# Finite depth and the onset of buoyant exchange in a pillar cavity

## Statement

A vertical cylindrical cavity of radius $a$ and depth $H$ holds a copper sulfate solution that is depleted at the floor, so that the denser solution lies above. Let $G$ be the upward concentration gradient, $B$ the relative density increase per unit concentration, $\nu$ the kinematic viscosity, $D$ the salt diffusivity and $g$ the gravitational acceleration. The control parameter is

$$\mathrm{Ra}=\frac{gBGa^4}{\nu D}.$$

*Threshold* means the value of $\mathrm{Ra}$ at which a steady, infinitesimal disturbance exists. The disturbance considered has one rising and one sinking half.

**Slender cavity.** If the disturbance does not vary with height, the threshold is $\mathrm{Ra}_0=x^4=$ 67.96, where $x=$ 2.871 is the lowest positive root of

$$\frac{J_1'(x)}{J_1(x)}+\frac{I_1'(x)}{I_1(x)}=0 .$$

**First correction for finite depth.** If the disturbance is a half wave over the depth, then with $\varepsilon=\pi a/H$

$$\mathrm{Ra}_c=x^4+\beta\varepsilon^2+O(\varepsilon^4),\qquad
\beta=\frac{3x^4-2\lambda x^2+16}{\lambda^2-1},\qquad
\lambda=\frac{xI_1'(x)}{I_1(x)} .$$

The coefficient is $\beta=$ 31.07. For $a=$ 25 µm and $H=$ 200 µm the correction raises the threshold by 7.05 percent.

## Premises and conventions

The height $z$ is measured upward from the floor. The density is $\rho_0[1+B(\bar c-c_{\rm ref})]$, and its variation is kept in the weight term alone. The undisturbed liquid is at rest with a uniform gradient $d\bar c/dz=G>0$. The solution contains one salt with constant $D$ and $\nu$. The side wall is impermeable to salt and the liquid does not slip on it. The slow advance of the deposit and the flow it causes are left out.

At both ends of the cavity, the disturbances of vertical velocity and concentration vanish, and so does the shear stress. These end conditions define the model. They admit a sinusoidal dependence on height. The fixed concentration at the floor corresponds to deposition at the limiting current.

Lengths are scaled by $a$, velocities by $D/a$, concentration disturbances by $Ga$, and pressure disturbances by $\rho_0\nu D/a^2$. The linear steady equations for the vertical velocity $w$ and the concentration disturbance $c$ are then

$$\nabla^2c=w,\qquad \nabla^2w=\frac{\partial p}{\partial z}+\mathrm{Ra}\,c .$$

The horizontal velocity obeys $\nabla^2\mathbf u_h=\nabla_hp$, and the total velocity has zero divergence.

## Where slenderness enters

Write the disturbance as

$$w=W\sin\varepsilon z,\quad c=C\sin\varepsilon z,\quad
\mathbf u_h=\varepsilon\mathbf V\cos\varepsilon z,\quad p=\varepsilon P\cos\varepsilon z,$$

with amplitudes that depend on the radius $r$ and the azimuth $\varphi$. From here on $\nabla$ acts in the cross-section. The equations become

$$\nabla^2C-\varepsilon^2C=W,\qquad
\nabla^2W-\varepsilon^2W=\mathrm{Ra}\,C-\varepsilon^2P,$$

$$\nabla^2\mathbf V-\varepsilon^2\mathbf V=\nabla P,\qquad
\nabla\cdot\mathbf V=-W .$$

At $r=1$ the conditions are $W=0$, $\mathbf V=0$ and $\partial_rC=0$.

Slenderness sets $\varepsilon=0$ in the first two equations. This removes three effects: vertical diffusion of salt, vertical diffusion of momentum, and the pressure that turns the flow. What remains is

$$\nabla^2C_0=W_0,\qquad \nabla^2W_0=\mathrm{Ra}_0C_0,$$

hence $\nabla^4W_0=x^4W_0$. The regular solution proportional to $\cos\varphi$ that vanishes at the wall is

$$W_0=\left[\frac{J_1(xr)}{J_1(x)}-\frac{I_1(xr)}{I_1(x)}\right]\cos\varphi .$$

Dividing $\nabla^2W_0$ by $x^4$ gives

$$C_0=-\frac1{x^2}\left[\frac{J_1(xr)}{J_1(x)}+\frac{I_1(xr)}{I_1(x)}\right]\cos\varphi .$$

The condition $\partial_rC_0=0$ at $r=1$ is the stated equation for $x$.

## Proof of the correction

### Solvability condition

Set $W=W_0+\varepsilon^2W_1$, $C=C_0+\varepsilon^2C_1$ and $\mathrm{Ra}=\mathrm{Ra}_0+\beta\varepsilon^2$. At order $\varepsilon^2$,

$$\nabla^2W_1-\mathrm{Ra}_0C_1=\beta C_0+W_0-P_0,\qquad
\nabla^2C_1-W_1=C_0 .$$

Multiply the first equation by $W_0$ and the second by $\mathrm{Ra}_0C_0$, add them, and integrate over the unit disc. Two integrations by parts with the wall conditions cancel every term with $W_1$ or $C_1$. Therefore

$$0=\beta\int W_0C_0+\int W_0^2-\int W_0P_0+\mathrm{Ra}_0\int C_0^2 .$$

Since $W_0=\nabla^2C_0$, the first integral is $-\int|\nabla C_0|^2$. The leading horizontal flow gives

$$\int W_0P_0=-\int P_0\nabla\cdot\mathbf V_0=\int\mathbf V_0\cdot\nabla P_0
=\int\mathbf V_0\cdot\nabla^2\mathbf V_0=-\int|\nabla\mathbf V_0|^2 .$$

It follows that

$$\beta=\frac{\int W_0^2+\int|\nabla\mathbf V_0|^2+\mathrm{Ra}_0\int C_0^2}{\int|\nabla C_0|^2}>0 .$$

The three terms in the numerator belong to vertical momentum diffusion, the turning flow and vertical salt diffusion, in that order. Each of them raises the threshold.

### The turning flow

The divergence of $\nabla^2\mathbf V_0=\nabla P_0$ gives $\nabla^2(P_0+W_0)=0$. The regular solution with the required azimuthal dependence is $P_0=-W_0+\sigma r\cos\varphi$, with a constant $\sigma$.

Put $\mathbf V_0=-\nabla C_0+\mathbf v$. Then $\nabla\cdot\mathbf v=0$ and $\nabla^2\mathbf v=\sigma\hat{\mathbf X}$, where $X=r\cos\varphi$ and $Y=r\sin\varphi$. Let $C_w$ be the coefficient of $\cos\varphi$ in $C_0$ at the wall. Because $\partial_rC_0=0$ there, the wall condition is $\mathbf v=-C_w\sin\varphi\,\hat{\boldsymbol\varphi}$. The solution is

$$v_X=\frac{C_w}{2}(X^2+3Y^2-1),\qquad v_Y=-C_wXY .$$

Its Laplacian is $4C_w\hat{\mathbf X}$, so $\sigma=4C_w$. Green's identity gives

$$\int W_0X=\int X\nabla^2C_0=-\pi C_w ,$$

and hence

$$\int|\nabla\mathbf V_0|^2=-\int W_0P_0=\int W_0^2+4\pi C_w^2 .$$

### The integrals

The explicit form of $C_0$ gives $C_w=-2/x^2$. The root condition makes the logarithmic derivatives of $J_1(xr)$ and $I_1(xr)$ at $r=1$ equal to $-\lambda$ and $\lambda$. The standard Bessel integrals then reduce to

$$\frac1\pi\int W_0^2=1-\frac{2\lambda}{x^2},\qquad
\frac{\mathrm{Ra}_0}{\pi}\int C_0^2=1+\frac{2\lambda}{x^2},$$

$$\frac1\pi\int|\nabla C_0|^2=\frac{\lambda^2-1}{x^4}.$$

The numerator of $\beta$, divided by $\pi$, is therefore

$$2\left(1-\frac{2\lambda}{x^2}\right)+\frac{16}{x^4}+1+\frac{2\lambda}{x^2}
=3-\frac{2\lambda}{x^2}+\frac{16}{x^4}.$$

Division by $(\lambda^2-1)/x^4$ yields the stated $\beta$. Of this coefficient, vertical momentum diffusion contributes 14.3 percent, the turning flow 23.3 percent and vertical salt diffusion 62.4 percent. Salt diffusion along the cavity is the largest part.

## The condition without expansion in depth

The same model can be solved at finite $\varepsilon$. Let $s_1,s_2,s_3$ be the roots of

$$s^3=\mathrm{Ra}(s-\varepsilon^2),\qquad y_j=s_j-\varepsilon^2 .$$

Each root gives a solution

$$C=J_1(\sqrt{y_j}\,r)\cos\varphi,\qquad W=-s_jC,\qquad
\mathbf V=-\frac{\mathrm{Ra}}{s_j^2}\nabla C .$$

For negative $y_j$, $J_1(\sqrt{y_j}\,r)$ is replaced by $I_1(\sqrt{-y_j}\,r)$. A fourth solution has $W=C=P=0$ and a horizontal flow with stream function $I_1(\varepsilon r)\sin\varphi$.

Let $b_j$ be the logarithmic derivative $\partial_rC/C$ of solution $j$ at $r=1$, with $C\neq0$ there, and let $t=\varepsilon I_1'(\varepsilon)/I_1(\varepsilon)$. Eliminating the amplitude of the fourth solution from the wall conditions leaves

$$\det\begin{pmatrix}
s_1&s_2&s_3\\
b_1&b_2&b_3\\
(1-tb_1)/s_1^2&(1-tb_2)/s_2^2&(1-tb_3)/s_3^2
\end{pmatrix}=0 .$$

The root that continues from $\mathrm{Ra}_0$ is the finite-depth threshold. It provides a separate value against which the first correction can be compared.

The first correction falls visibly below the determinant threshold only at the largest of the three marked values of $\varepsilon$. The curve shows the threshold $\mathrm{Ra}$ with the first correction against $\varepsilon$, and the points show the determinant roots for $a=$ 25 µm and depths of 400, 200 and 100 µm, from left to right. The horizontal line is the slender limit, which both approach as the cavity becomes deeper.

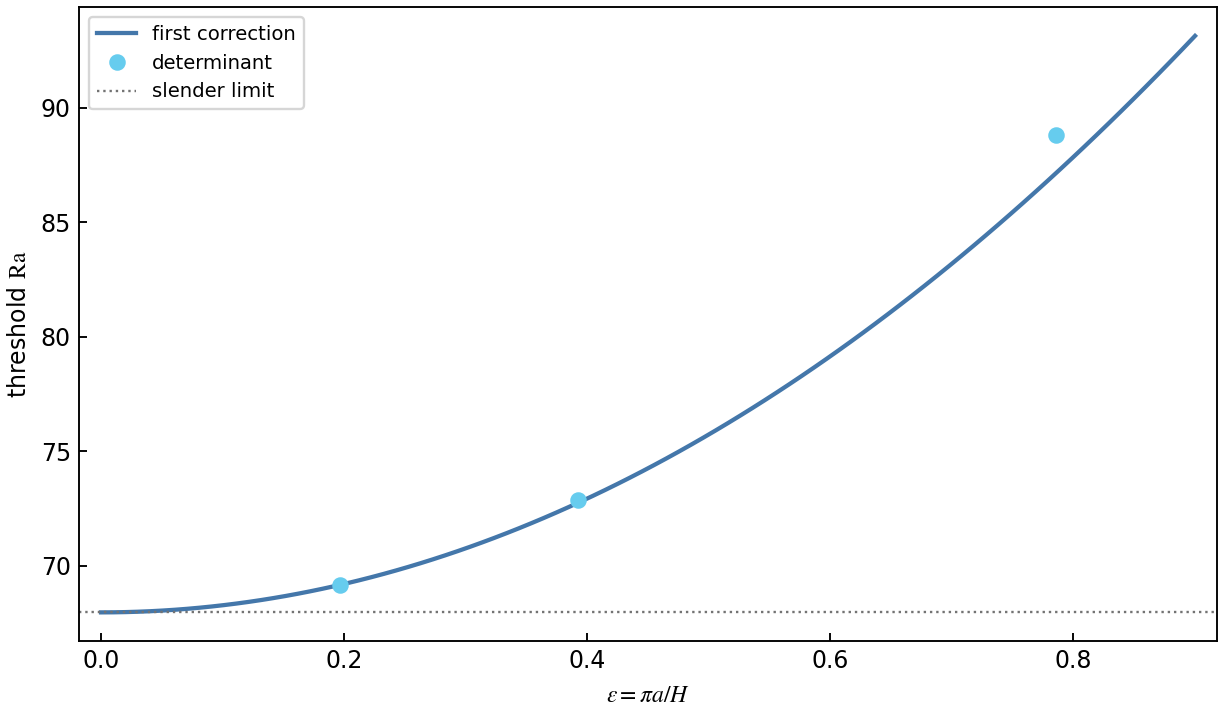

## Size in the copper sulfate cavity

For the cavity with $a=$ 25 µm and $H=$ 200 µm, $\varepsilon=$ 0.393. The slender threshold 67.96 becomes 72.75 with the first correction and 72.86 from the determinant. The table keeps the radius and changes the depth.

| Depth (µm) | $\varepsilon$ | First correction (percent) | Determinant (percent) |
|---:|---:|---:|---:|
| 100 | 0.785 | 28.2 | 30.7 |
| 200 | 0.393 | 7.05 | 7.20 |
| 400 | 0.196 | 1.76 | 1.77 |

The percentages depend on the geometry and the end conditions, and not on the properties of the bath. To convert the threshold into a gradient, take a model bath with assumed values $D=$ 5 × 10⁻¹⁰ m²/s, $\nu=$ 10⁻⁶ m²/s and $B=$ 1.5 × 10⁻⁴ m³/mol, and let $g=$ 9.81 m/s². The gradient at threshold is 5.91 × 10⁷ mol/m⁴ in the slender limit and 6.33 × 10⁷ mol/m⁴ with the first correction.

Let the concentration be 500 mol/m³ at the mouth and zero at the floor. The linear profile then has the gradient 2.50 × 10⁶ mol/m⁴, which gives $\mathrm{Ra}=$ 2.87. The model cavity is below the threshold of this mode with or without the correction. At the same depth and radius, the corrected threshold requires a gradient 25.3 times as large.